\section*{Tunnelling splitting of an orbital triplet coupled to $t_2$ vibrations}

A point defect at a tetrahedral site of a cubic semiconductor can carry an orbital triplet. This tutorial treats a model defect of that kind. Its triplet is coupled to vibrations that pull it towards four equivalent trigonal distortions. The aim is the energy splitting caused by tunnelling between the four distorted configurations, and its weak-coupling limit.

\subsection*{1. Premises}

The site symmetry is $T_d$. The electronic states $|x\rangle,|y\rangle,|z\rangle$ form a $T_2$ triplet, and one harmonic $t_2$ mode has components $Q_1,Q_2,Q_3$ that transform like $x,y,z$. Coupling is linear. Spin-orbit coupling, other modes and other electronic levels are left out. The coordinates are dimensionless, with $[Q_i,P_j]=i\delta_{ij}$. The Hamiltonian is
\begin{equation}
H=\frac{\hbar\omega}{2}\sum_{i=1}^{3}(P_i^2+Q_i^2)+V,\qquad V=k\hbar\omega\sum_{i=1}^{3}Q_iT_i ,
\label{eq:H}
\end{equation}
with real $k\neq0$ and
\begin{equation}
T_1=|y\rangle\langle z|+|z\rangle\langle y|,\quad
T_2=|z\rangle\langle x|+|x\rangle\langle z|,\quad
T_3=|x\rangle\langle y|+|y\rangle\langle x| .
\end{equation}
Here $T_i$ with an index in $V$ is an operator; $T_1$ and $T_2$ as symmetry labels are named as such.

\subsection*{2. The four wells}

At fixed $Q$ the electronic matrix is real and symmetric, so real unit vectors $n=(n_1,n_2,n_3)$ suffice. Since $\langle T_1\rangle=2n_2n_3$ and cyclically, the potential energy for given $n$ is
\begin{equation}
U=\hbar\omega\sum_i\left(\tfrac12Q_i^2+kQ_i\langle T_i\rangle\right).
\end{equation}
It is smallest at $Q_i=-k\langle T_i\rangle$, where
\begin{equation}
U=-2k^2\hbar\omega\,(n_2^2n_3^2+n_3^2n_1^2+n_1^2n_2^2)
=-k^2\hbar\omega\Big(1-\sum_i n_i^4\Big).
\end{equation}
The constraint $\sum_i n_i^2=1$ gives $\sum_i n_i^4\ge 1/3$, with equality when every $n_i^2=1/3$. The depth of the minima, the Jahn-Teller energy, is therefore
\begin{equation}
E_{JT}=\tfrac23k^2\hbar\omega .
\label{eq:EJT}
\end{equation}
The vectors $n$ and $-n$ describe the same state. Choosing the sign so that the product of the components is positive leaves four wells, $n^{a}=\sigma^{a}/\sqrt3$, with
\begin{equation}
\sigma^{a}\in\{(1,1,1),\,(1,-1,-1),\,(-1,1,-1),\,(-1,-1,1)\}.
\end{equation}
Because $\sigma_1\sigma_2\sigma_3=1$, we have $\sigma_2\sigma_3=\sigma_1$ and cyclically. The well positions are
\begin{equation}
Q^{a}=-\tfrac{2k}{3}\,\sigma^{a}.
\label{eq:Qa}
\end{equation}

\subsection*{3. Shifted states and their overlap}

The shift transformation $U_a=\exp(-i\sum_iQ_i^{a}P_i)$ moves the oscillator ground state $|0\rangle$ to well $a$. The trial states are
\begin{equation}
|a\rangle=|n^{a}\rangle|\phi_a\rangle,\qquad |\phi_a\rangle=U_a|0\rangle .
\end{equation}
For two different wells $\sigma^a\cdot\sigma^b=-1$, so the electronic overlap is $-1/3$. Also
\begin{equation}
|Q^a-Q^b|^2=\frac{4k^2}{9}(3+3+2)=\frac{32k^2}{9}.
\end{equation}
The overlap of two unit-width oscillator ground states a distance $d$ apart is $e^{-d^2/4}$. With \eqref{eq:EJT},
\begin{equation}
\langle\phi_a|\phi_b\rangle=s=e^{-8k^2/9}=\exp\left(-\frac{4E_{JT}}{3\hbar\omega}\right),
\qquad \langle a|b\rangle=-\frac{s}{3}\quad(a\ne b).
\label{eq:s}
\end{equation}

\subsection*{4. Matrix elements of the Hamiltonian}

In one well, the electronic average of $H$ is an oscillator centred at $Q^a$, lowered by $E_{JT}$. Hence
\begin{equation}
\langle a|H|a\rangle=E_0=\tfrac32\hbar\omega-E_{JT}.
\end{equation}
For $a\ne b$, let $b_i=(Q_i+iP_i)/\sqrt2$. The shifted states obey $b_i|\phi_a\rangle=(Q_i^a/\sqrt2)|\phi_a\rangle$. Writing the oscillator energy as $H_{\rm osc}=\hbar\omega(\sum_ib_i^\dagger b_i+\tfrac32)$, and using $Q^a\cdot Q^b=-4k^2/9$, we obtain
\begin{equation}
\langle\phi_a|H_{\rm osc}|\phi_b\rangle
=s\hbar\omega\left(\tfrac32+\tfrac12Q^a\cdot Q^b\right)
=s\left(\tfrac32\hbar\omega-\tfrac13E_{JT}\right),
\end{equation}
\begin{equation}
\langle\phi_a|Q_i|\phi_b\rangle=\tfrac{s}{2}(Q_i^a+Q_i^b).
\end{equation}
Two different sign vectors agree in one component $m$ and differ in the other two, $j$ and $l$. Thus $Q_i$ has a nonzero element for $i=m$ alone, equal to $-2ks\sigma_m/3$. The matching electronic element is
\begin{equation}
\langle n^a|T_m|n^b\rangle=\tfrac13(\sigma_j^a\sigma_l^b+\sigma_l^a\sigma_j^b)
=-\tfrac23\sigma_j^a\sigma_l^a=-\tfrac23\sigma_m .
\end{equation}
The coupling term contributes $k\hbar\omega\,(4ks/9)=\tfrac23sE_{JT}$. Adding both parts gives
\begin{equation}
\langle a|H|b\rangle=-\frac{s}{3}\left(\frac32\hbar\omega-\frac{E_{JT}}3\right)+\frac23sE_{JT}
=-\frac{s}{3}E_0+\frac49sE_{JT}.
\label{eq:Hab}
\end{equation}
The first term is the overlap times $E_0$ and shifts no level relative to $E_0$. The second term produces the splitting.

\subsection*{5. Projection onto symmetry}

The operations $R$ of $T_d$ are the signed permutations of $x,y,z$ that leave $xyz$ unchanged. They permute the four vectors $\sigma^a$ and leave the unshifted oscillator ground state unchanged. Therefore $R|a\rangle=|Ra\rangle$, and the normalised projected states are
\begin{equation}
|A\rangle=\frac{1}{2\sqrt{1-s}}\sum_a|a\rangle,\qquad
|\tau_i\rangle=\frac{1}{2\sqrt{1+s/3}}\sum_a\sigma_i^a|a\rangle .
\end{equation}
The norms follow from \eqref{eq:s}, $\sum_a\sigma_i^a=0$ and $\sum_a\sigma_i^a\sigma_j^a=4\delta_{ij}$. The sum $|A\rangle$ is invariant, so it has symmetry $A_1$. The three $|\tau_i\rangle$ transform like $x,y,z$ and have symmetry $T_2$.

For an electronic $T_1$ triplet, the electronic vector acquires the extra factor $\det R$. The operators in $V$ are quadratic in that vector, so $H$ keeps its form. Each $|a\rangle$ acquires the factor $\det R$, which is the $A_2$ representation. The singlet is then $A_2$ and the triplet $T_1$.

Each well has three neighbours. In the singlet they enter with total weight $3$, in the triplet with total weight $-1$. From \eqref{eq:Hab},
\begin{equation}
E_A=E_0+\frac{4sE_{JT}}{3(1-s)},\qquad
E_T=E_0-\frac{4sE_{JT}}{3(3+s)} .
\label{eq:levels}
\end{equation}
Their difference is
\begin{equation}
\Delta=E_A-E_T=\frac{4sE_{JT}}3\left(\frac1{1-s}+\frac1{3+s}\right)
=\frac{16\,E_{JT}\,s}{3(1-s)(3+s)} .
\label{eq:Delta}
\end{equation}
Since $0<s<1$, every factor is positive: the triplet is the ground level and the singlet lies above it.

\subsection*{6. The weak-coupling limit}

Set $x=4E_{JT}/(3\hbar\omega)$, so that $s=e^{-x}$. Then
\begin{equation}
\frac{\Delta}{\hbar\omega}=\frac{4x}{(e^x-1)(3+e^{-x})}
=1-\frac{x}{4}+O(x^2)=1-\frac{E_{JT}}{3\hbar\omega}+O(x^2).
\label{eq:weak}
\end{equation}
As $E_{JT}\to0$ the splitting tends to $\hbar\omega$. The singlet has then become a state with one vibrational quantum.

Perturbation theory in $V$ tests the linear term. Let $|0\rangle$ and $|1_i\rangle$ denote oscillator states with no quantum and with one quantum in component $i$. The unperturbed states are $|x\rangle|0\rangle$, a member of the ground triplet, and
\begin{equation}
|A^{(0)}\rangle=\frac1{\sqrt3}\left(|x\rangle|1_1\rangle+|y\rangle|1_2\rangle+|z\rangle|1_3\rangle\right).
\end{equation}
The product $T_2\otimes T_2$ contains $A_1$ once, so symmetry prevents $|A^{(0)}\rangle$ from mixing with the other one-quantum states of the same energy. Each action of $V$ changes the number of quanta by one, which removes the first-order shifts.

Acting on $|x\rangle|0\rangle$, $V$ creates two orthogonal one-quantum states, each with amplitude $k\hbar\omega/\sqrt2$. The squared norm is $k^2(\hbar\omega)^2$.

Acting on $|A^{(0)}\rangle$, $V$ gives no zero-quantum state, because $T_1|x\rangle=0$ and cyclically. It creates three orthogonal two-quantum states. Two paths lead to each, so each amplitude is $2k\hbar\omega/\sqrt6$, and the squared norm is $2k^2(\hbar\omega)^2$.

Both energy denominators are $-\hbar\omega$. By \eqref{eq:EJT} the triplet shifts by $-\tfrac32E_{JT}$ and the singlet by $-3E_{JT}$, so to second order in $k$
\begin{equation}
\Delta_2=\hbar\omega-\tfrac32E_{JT}.
\label{eq:second}
\end{equation}
Equations \eqref{eq:weak} and \eqref{eq:second} share the limit $\hbar\omega$ but differ in the term linear in $E_{JT}$. The projected states thus give the correct limit of this Hamiltonian, but not its first correction.

The plot below shows the projected-state splitting \eqref{eq:Delta} and the second-order result \eqref{eq:second}, both in units of $\hbar\omega$, against $E_{JT}/\hbar\omega$. The curves meet at $\hbar\omega$ as the coupling vanishes, but the second-order line falls with slope $-3/2$, while the projected-state curve starts with slope $-1/3$. The line is a reference for the initial slope only, since terms beyond second order in $k$ are left out of it.

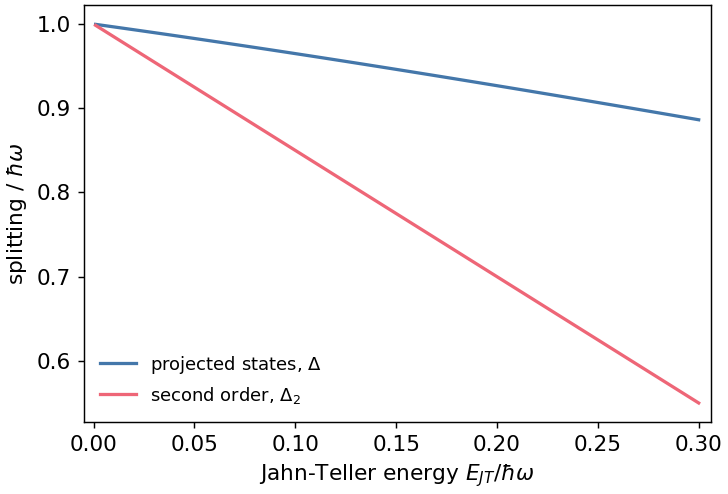

\subsection*{7. Numerical illustration}

For the model semiconductor defect, take an assumed vibrational quantum $\hbar\omega=30$ meV and an assumed Jahn-Teller energy $E_{JT}=1.5$ meV. Then $E_{JT}/\hbar\omega=0.0500$ and $s=0.9355$. Equation \eqref{eq:levels} gives
\begin{equation}
E_T=43.02\ \mathrm{meV},\qquad E_A=72.51\ \mathrm{meV},
\end{equation}
measured from the potential energy of the undistorted defect. The tunnelling splitting is
\begin{equation}
\Delta=29.49\ \mathrm{meV}=0.9829\,\hbar\omega .
\end{equation}
The second-order result \eqref{eq:second} for the same parameters is $\Delta_2=27.75$ meV. The projected-state splitting exceeds it by $1.74$ meV.